## Which SPT phase, and which state in it, do these spin-1 data fix?

**Question.** I have the log of a matrix product calculation for an infinite spin-1 chain of AKLT type, but not its tensors. The numbers are made for this exercise and rounded as data are. The log says:

- The state is injective with bond dimension 2, in canonical form $\sum_s A^sA^{s\dagger}=1$, $\sum_s A^{s\dagger}\Lambda^2A^s=\Lambda^2$, $\mathrm{Tr}\,\Lambda^2=1$.
- In the Cartesian basis, $S^\alpha|\alpha\rangle=0$ and $\langle\beta|S^\alpha|\gamma\rangle=-i\epsilon_{\alpha\beta\gamma}$, the matrices $A^x,A^y,A^z$ are Hermitian.
- For $\pi$ rotations $u_g$ about $x$ and $z$, $\sum_{s'}(u_g)_{ss'}A^{s'}=V_g^\dagger A^sV_g$ with unitary

$$V_x\approx\begin{pmatrix}0.76&0.64\\0.64&-0.76\end{pmatrix},\qquad V_z\approx\begin{pmatrix}-0.64&0.76\\0.76&0.64\end{pmatrix},$$

 each entry within 0.005.
- With $C_r=\langle S^z_0S^z_r\rangle$ and $\hbar=1$: $C_1$ = −0.395 and $C_2$ = 0.142, each within 0.0005.
- The axes are named so that $\langle (S^x)^2\rangle\le\langle (S^y)^2\rangle$.

What is the phase, what are the state's parameters, and how far can rounding shift them?

---

**Answer.**

### 1. The label to infer

For an injective state symmetric under an on-site unitary group $G$,
$$u_gA=e^{i\theta_g}V_g^\dagger AV_g ,$$
with $V_g$ unique up to a phase. Applying $u_gu_h=u_{gh}$ gives $V_gV_h=\omega(g,h)V_{gh}$. Associativity makes $\omega$ a 2-cocycle, and rephasing $V_g$ changes it by a coboundary. Its class lies in $H^2(G,U(1))$. The classification theorem for matrix product states says that this class labels the phases with a unique gapped ground state, when blocking of sites and symmetric ancillas are allowed.

For $G=\mathbb Z_N\times\mathbb Z_N$ with generators $a,b$, the phase in $V_aV_b=\omega V_bV_a$ is unchanged by rephasing. Since $V_a^N\propto1$, moving it through $V_b$ gives $\omega^N=1$. Rephase so that $V_a^N=V_b^N=1$ and set $V_{a^mb^n}=V_a^mV_b^n$: now $\omega$ fixes the whole cocycle. Powers of clock and shift matrices realise every root, so $H^2=\mathbb Z_N$.

For $SO(3)$, continuous projective representations have integer or half-integer spin $j$, which gives $\mathbb Z_2$. The $\pi$ rotations about $x$ and $z$ detect it through $\omega=(-1)^{2j}$.

### 2. The phase, with its error bound

Here $N=2$, so $\omega=\pm1$. Compute
$$\eta=\tfrac12\mathrm{Tr}\,(V_xV_zV_x^\dagger V_z^\dagger).$$
Exact matrices give $\eta=\omega$; the rounded ones give −0.975.

Let each entry be off by at most $\delta$. The error matrix then has Frobenius norm, hence operator norm, at most $\varepsilon=2\delta$. Expanding the product of four factors and using $|\mathrm{Tr}M|/2\le\|M\|$,
$$|\eta-\omega|\le(1+\varepsilon)^4-1 .$$
The bound is 0.041. It admits $\omega=-1$ and excludes $\omega=+1$: **the phase is the nontrivial one**, that of the AKLT state.

The matrix $\Lambda$ commutes with $V_x$ and $V_z$. On a Schmidt level of degeneracy $d$, determinants of $V_xV_z=-V_zV_x$ give $(-1)^d=1$, so $d$ is even. With bond dimension 2, $\Lambda^2=\tfrac12\,1$.

### 3. The parameters hidden in the tensors

Rephase and choose a basis with $V_x=\sigma_x$, $V_z=\sigma_z$. The rotation $u_x$ keeps $A^x$ and flips $A^y,A^z$; $u_z$ keeps $A^z$ and flips the others. Hence
$$A^\alpha=w_\alpha\sigma_\alpha,\qquad p_\alpha=w_\alpha^2,\qquad p_x+p_y+p_z=1,$$
with real $w_\alpha$ by Hermiticity. Also $\langle(S^\alpha)^2\rangle=1-p_\alpha$, so $p_x\ge p_y$.

Let $E(X)=\sum_sA^sXA^{s\dagger}$ and $E_S(X)=\sum_{ss'}\langle s|S^z|s'\rangle A^{s'}XA^{s\dagger}$. Pauli algebra gives
$$E_S(1)=-2w_xw_y\sigma_z,\quad E(\sigma_z)=(2p_z-1)\sigma_z,\quad E_S(\sigma_z)=2w_xw_y\,1,$$
$$C_r=-4p_xp_y(2p_z-1)^{r-1}.$$

Write $a=-C_1$, $b=C_2$, $s=p_x+p_y$ and $\Delta=p_x-p_y$. Inverting,
$$s=\tfrac12\left(1+\frac ba\right),\quad \Delta=\sqrt{s^2-a},\quad p_{x,y}=\frac{s\pm\Delta}2,\quad p_z=1-s.$$

### 4. How the correlator errors carry through

Differentiation gives
$$ds=\frac{db}{2a}-\frac{b\,da}{2a^2},\qquad d\Delta=\frac{1}{2\Delta}\left[\frac sa\,db-\left(1+\frac{sb}{a^2}\right)da\right].$$
For these data, $d\Delta/db$ = 3.32 and $d\Delta/da$ = −3.13. The factor $1/\Delta$ amplifies errors as $p_x$ and $p_y$ approach each other.

A trial value $p$ for either $p_x$ or $p_y$ is varied in the figure, with $C_1$ fixed at −0.395 and the other of the two set to $a/(4p)$; the curve gives the resulting $C_2$. The measured $C_2$ = 0.142 cuts it twice, at the inferred $p_y$ and $p_x$. Towards the minimum at $p$ = 0.314, where $p_x=p_y$, the curve flattens, so the same error in $C_2$ would shift the crossings further.

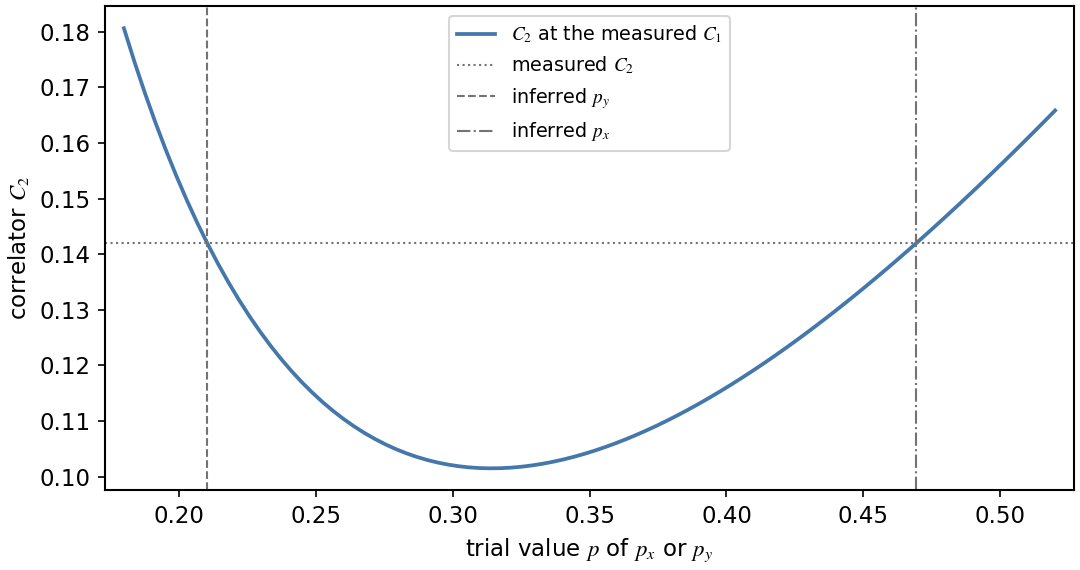

Both $s$ and $\Delta$ rise with $b$ and fall with $a$, so $p_x$ does too. Then $p_y=a/(4p_x)$ and $p_z=1-s$ do the opposite. The extremes therefore sit at two corners of the error box, $(a\mp\delta_C,\,b\pm\delta_C)$, where $\delta_C$ is the correlator error:

| Parameter | Inferred | Lowest | Highest |
|---|---|---|---|
| $p_x$ | 0.4693 | 0.4673 | 0.4714 |
| $p_y$ | 0.2104 | 0.2092 | 0.2116 |
| $p_z$ | 0.3203 | 0.3194 | 0.3211 |

The AKLT point $p_\alpha=1/3$ lies outside the $p_z$ interval, so this is a different state. Yet the straight path $p_\alpha(t)=(1-t)p_\alpha+t/3$ keeps every $p_\alpha(t)$ strictly between 0 and 1. The nonleading eigenvalues $2p_\alpha(t)-1$ of $E$ then stay inside $(-1,1)$, and the Pauli form keeps $\omega=-1$. The data fix a state distinct from AKLT in the same phase.